# How many pure solids does a Gibbs minimum need?

## 1. The bound

Fix $T$ and $P$. Allow pure solids with pressure-independent chemical potentials $\mu_s$, and one ideal gas with amounts $n_i$, total amount $N$ and standard pressure $P^\circ$:

$$G=\sum_s n_s\mu_s+\sum_i n_i\left[\mu_i^\circ+RT\ln\frac{n_iP}{NP^\circ}\right].$$

The amounts obey $A\mathbf n=\mathbf b$ and $\mathbf n\ge0$. Here $\mathbf b$ lists the element inventories, and each column of the formula matrix $A$ counts the atoms in one species. Let $C=\operatorname{rank}A$. For attainable $\mathbf b$ the allowed set is closed and bounded, so the continuous function $G$ has a minimum.

> **Predict.** At a minimum, freeze the gas composition. How does $G$ depend on the amounts of the phases?

It is linear, because the gas now acts as one substance with a fixed formula vector. Suppose the vectors $\mathbf a_k$ of the phases present are dependent: $\sum_k\delta_k\mathbf a_k=0$. Changing their amounts by $t\delta_k$ conserves every element. Small $t$ of either sign is allowed, so the slope $dG/dt$ must vanish.

The vectors are nonnegative and nonzero, so the $\delta_k$ include both signs. Choose the overall sign so that the gas, if present, does not decrease, and raise $t$ until a solid disappears. Repeat until the remaining vectors are independent; they then number at most $C$. Hence **a minimum exists whose number of solids $S$ obeys**

$$S\le C\quad\text{without gas},\qquad S\le C-1\quad\text{with gas}.$$

Independence also limits $S$ to the rank of the solid columns.

## 2. The Si–C–H–Cl model

Take rows Si, C, H, Cl and columns H₂, HCl, SiCl₂, CH₄, followed by solid Si, SiC and graphite:

$$A=\left(\begin{array}{cccc|ccc}0&0&1&0&1&1&0\\0&0&0&1&0&1&1\\2&1&0&4&0&0&0\\0&1&2&0&0&0&0\end{array}\right).$$

> **Predict.** Does this system need three solids?

The gas block has determinant 2, so $C=4$ and the general bound is three. The solid columns have rank 2, however, so two suffice.

Seven species of rank four leave three independent reactions. Set $T$ = 1500 K, $P$ = 1 bar and $P^\circ$ = 1 bar. The standard Gibbs energies below are assumed, so all numerical results belong to this model.

| Reaction | Assumed $\Delta G_j$ (kJ/mol) | Dimensionless group | Value |
|---|---|---|---|
| (1) Si + 2 HCl → SiCl₂ + H₂ | −15 | $K=e^{-\Delta G_1/RT}$ | 3.33 |
| (2) C + 2 H₂ → CH₄ | 75 | $\gamma=(P/P^\circ)e^{-\Delta G_2/RT}$ | 0.00245 |
| (3) Si + C → SiC | −60 | $\kappa=e^{\Delta G_3/RT}$ | 0.00814 |

## 3. Dimensional analysis

Scaling all amounts scales $G$ by the same factor and leaves $S$ unchanged. Measure amounts in units of $n_0=b_{\rm H}/2$ and energies in units of $RT$. Six groups remain: $K$, $\gamma$, $\kappa$, $\varepsilon=b_{\rm Cl}/n_0$, $b_{\rm Si}/n_0$ and $b_{\rm C}/n_0$. Pressure enters through $\gamma$, since reactions 1 and 3 conserve the amount of gas.

Let $u$ and $v$ be the activities of silicon and carbon relative to solid Si and graphite. Because $G$ is convex, a state is a minimum if it satisfies the balances, mass action and

$$u\le1,\qquad v\le1,\qquad uv\le\kappa,$$

with equality for Si, graphite and SiC, respectively, when present. Three solids therefore require $\kappa=1$, where reaction 3 removes one at no cost in $G$.

Mass action reads $n_{\rm SiCl_2}n_{\rm H_2}=Ku\,n_{\rm HCl}^2$ and $n_{\rm CH_4}N=\gamma v\,n_{\rm H_2}^2$. Define $y$ as the fraction of chlorine in SiCl₂, $z$ as the fraction of hydrogen in CH₄, and $\eta=n_{\rm H_2}/n_0$. The balances give $N/n_0=1+(\varepsilon-z)/2$ and

$$\eta=1-z-\tfrac12\varepsilon(1-y),$$

$$y\eta=2\varepsilon Ku(1-y)^2,\qquad z(2+\varepsilon-z)=4\gamma v\eta^2.\tag{1}$$

Both $z$ and $1-y$ increase with $\eta$ in (1), so the balance for $\eta$ selects one solution, continuous in $u$ and $v$.

## 4. One solid or two?

The gas holds at most $\varepsilon n_0/2$ of silicon and $n_0\min(\gamma,1/2)$ of carbon. Let both inventories exceed these limits, and take $\kappa<1$. Both elements must then enter solids. Since $u=v=1$ is forbidden, SiC is present and $uv=\kappa$.

> **Predict.** Does any departure from equal Si and C inventories produce a second solid?

The gas can absorb some imbalance. Define the total excess $D=(b_{\rm Si}-b_{\rm C})/n_0$ and the gas excess $d=(\varepsilon y-z)/2$, so that

$$D=d+\frac{n_{\rm Si}-n_{\rm graphite}}{n_0}.$$

Write $d_+$ for $d$ at $(u,v)=(1,\kappa)$ and $d_-$ for $d$ at $(\kappa,1)$. For $d_-<d_+$, as in all cases below:

- $D>d_+$ gives Si and SiC.
- $D<d_-$ gives SiC and graphite.
- Between them, continuity supplies a point on $uv=\kappa$ with $d=D$, giving SiC alone.

The one-solid window has width $W=d_+-d_-$. For $\varepsilon$ = 0.02, solving (1) gives $d_-$ = −0.00234, $d_+$ = 0.00105 and $W$ = 0.00340.

## 5. Limits of the window

### Little chlorine, low pressure

For $\varepsilon$, $K\varepsilon$ and $\gamma$ all small, start from $y\approx2\varepsilon Ku$ and $z\approx2\gamma v$. Substituting these once more into (1) gives

$$y\approx2\varepsilon Ku\left(1-4\varepsilon Ku+2\gamma v+\tfrac12\varepsilon\right),\qquad z\approx2\gamma v\left(1-3\gamma v-\tfrac32\varepsilon\right).$$

The term proportional to $uv$ cancels between the two edges, leaving

$$W\approx(1-\kappa)\left\{K\varepsilon^2\left[1+\tfrac12\varepsilon-4K\varepsilon(1+\kappa)\right]+\gamma\left[1-\tfrac32\varepsilon-3\gamma(1+\kappa)\right]\right\}.$$

The leading form $W_0=(1-\kappa)(K\varepsilon^2+\gamma)$ gives 0.00375, and the corrected form gives 0.00331. The two terms of $W_0$ cross at $\varepsilon=\sqrt{\gamma/K}$ = 0.0271, so our mixture lies on the methane-controlled side.

### Much chlorine

> **Predict.** Does the window keep widening as $\varepsilon$ grows?

Let $w=\varepsilon(1-y)=n_{\rm HCl}/n_0$, which cannot exceed 2. As $\varepsilon\to\infty$ with $K$, $\gamma$ and $\kappa$ fixed, (1) forces $y\to1$, $\eta\to0$ and $w\to2$. Thus $\eta\approx8Ku/\varepsilon$ and $z=O(\varepsilon^{-3})$. Since $d=\varepsilon/2-1+\eta+z/2$,

$$W\approx\frac{8K(1-\kappa)}{\varepsilon}.$$

The window closes because both edges approach the same gas. Define the crossover to saturation by $y=1/2$, which gives $\varepsilon=(1-z)/(Ku+1/4)$. At $u=1$ and $z\to0$ this is 0.279.

A single maximum, beyond this crossover, separates the widening of the window from its closing as $1/\varepsilon$. The curves show $W$ from the full equations (1) at $T$ = 1500 K, with $K$ = 3.33 and $\kappa$ = 0.00814 fixed, for pressures of 0.1, 1 and 10 bar. With little chlorine each levels off at a methane plateau near $(1-\kappa)\gamma$, proportional to the pressure, while with much chlorine the three merge.

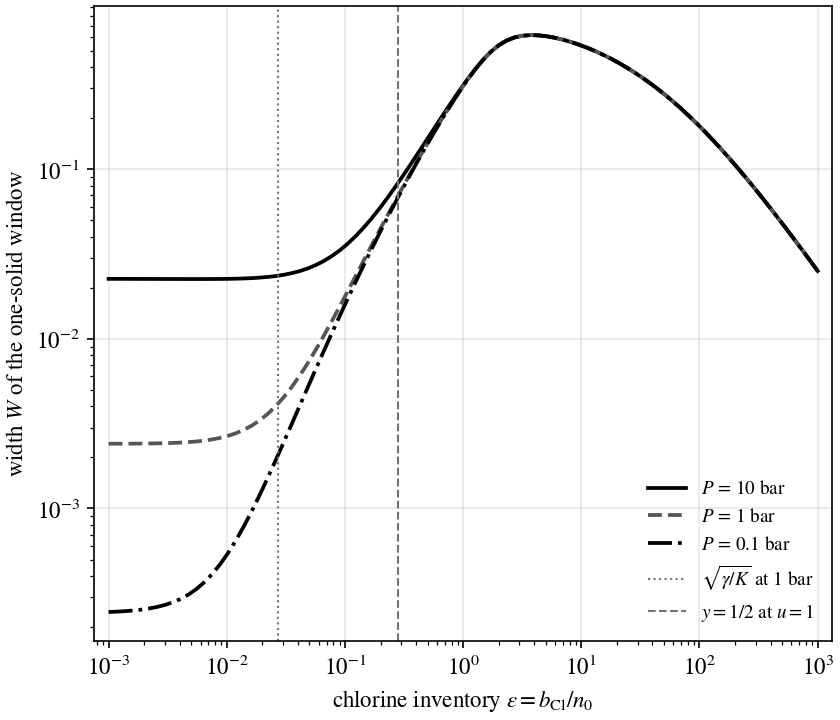

### High pressure

As $\gamma\to\infty$ with $K$, $\varepsilon$ and $\kappa$ fixed, (1) forces $\eta\to0$ and $y,z\to1$, with

$$\eta\approx\sqrt{\frac{1+\varepsilon}{4\gamma v}},\qquad w\approx\sqrt{\frac{\varepsilon\eta}{2Ku}}.$$

In $d=(\varepsilon-1)/2+\eta/2-w/4$, the leading correction is the term in $w\propto\sqrt\eta$. Therefore

$$W\approx\frac18\sqrt{\frac{\varepsilon}{K}}\left(\frac{1+\varepsilon}{\gamma}\right)^{1/4}\left(\kappa^{-1/2}-\kappa^{-1/4}\right).$$

For $\varepsilon\to0$, the crossover $z=1/2$ lies at $\gamma v=3/4$. Over graphite this corresponds to 307 bar in the ideal-gas model.

### Stability of the carbide

Put $q=-\Delta G_3/RT$. For small $\varepsilon$, $K\varepsilon$ and $\gamma$, the leading form of the width is $W_0\propto1-e^{-q}$. For large $q$, $W_0$ saturates, with relative correction $-e^{-q}$. For small $q$, $W_0$ closes as $q-q^2/2$. It reaches half its saturated value at $-\Delta G_3=RT\ln2$ = 8.64 kJ/mol; the model has $q$ = 4.81.

At $q=0$ the edges merge and three solids can coexist. For $q<0$, the inequality $uv\le1<\kappa$ excludes SiC, leaving Si and graphite.

## 6. Limits of the inventory

> **Predict.** How does the count change when silicon and carbon are very abundant, or very scarce?

Let $B=(b_{\rm Si}+b_{\rm C})/n_0$. The silicon share of these two elements is $1/2+D/(2B)$. Provided both inventories exceed the limits of Section 4 at $D=d_-$ and at $D=d_+$, the range of shares giving SiC alone has width $W/(2B)$. At $B$ = 0.1, this condition holds and the range runs from 0.4883 to 0.5053. As $B\to\infty$, any fixed share between 0 and 1 other than 1/2 gives two solids.

For scarce, equal inventories $b_{\rm Si}=b_{\rm C}=\beta n_0$ and no solid, $y=2\beta/\varepsilon$ and $z=2\beta$. Multiplying the two equations (1) and setting $uv=\kappa$ locates the onset of SiC:

$$\beta^2=K\gamma\kappa\varepsilon^2\left(1-\frac{2\beta}{\varepsilon}\right)^2\frac{1-\varepsilon/2-\beta}{1+\varepsilon/2-\beta}.$$

With $\beta_0=\varepsilon\sqrt{K\gamma\kappa}$, expansion for small $\varepsilon$ and $\beta_0/\varepsilon$ gives

$$\beta\approx\beta_0\left(1-\frac{\varepsilon}{2}-\frac{2\beta_0}{\varepsilon}\right).$$

Here $\beta_0$ = 1.628 × 10⁻⁴, the corrected value is 1.585 × 10⁻⁴, and the numerical root is 1.586 × 10⁻⁴. At that root $u$ = 0.122 and $v$ = 0.0669, both below one, so SiC is the first solid to appear. Smaller $\beta$ lowers both activities, and the minimum then contains no solid.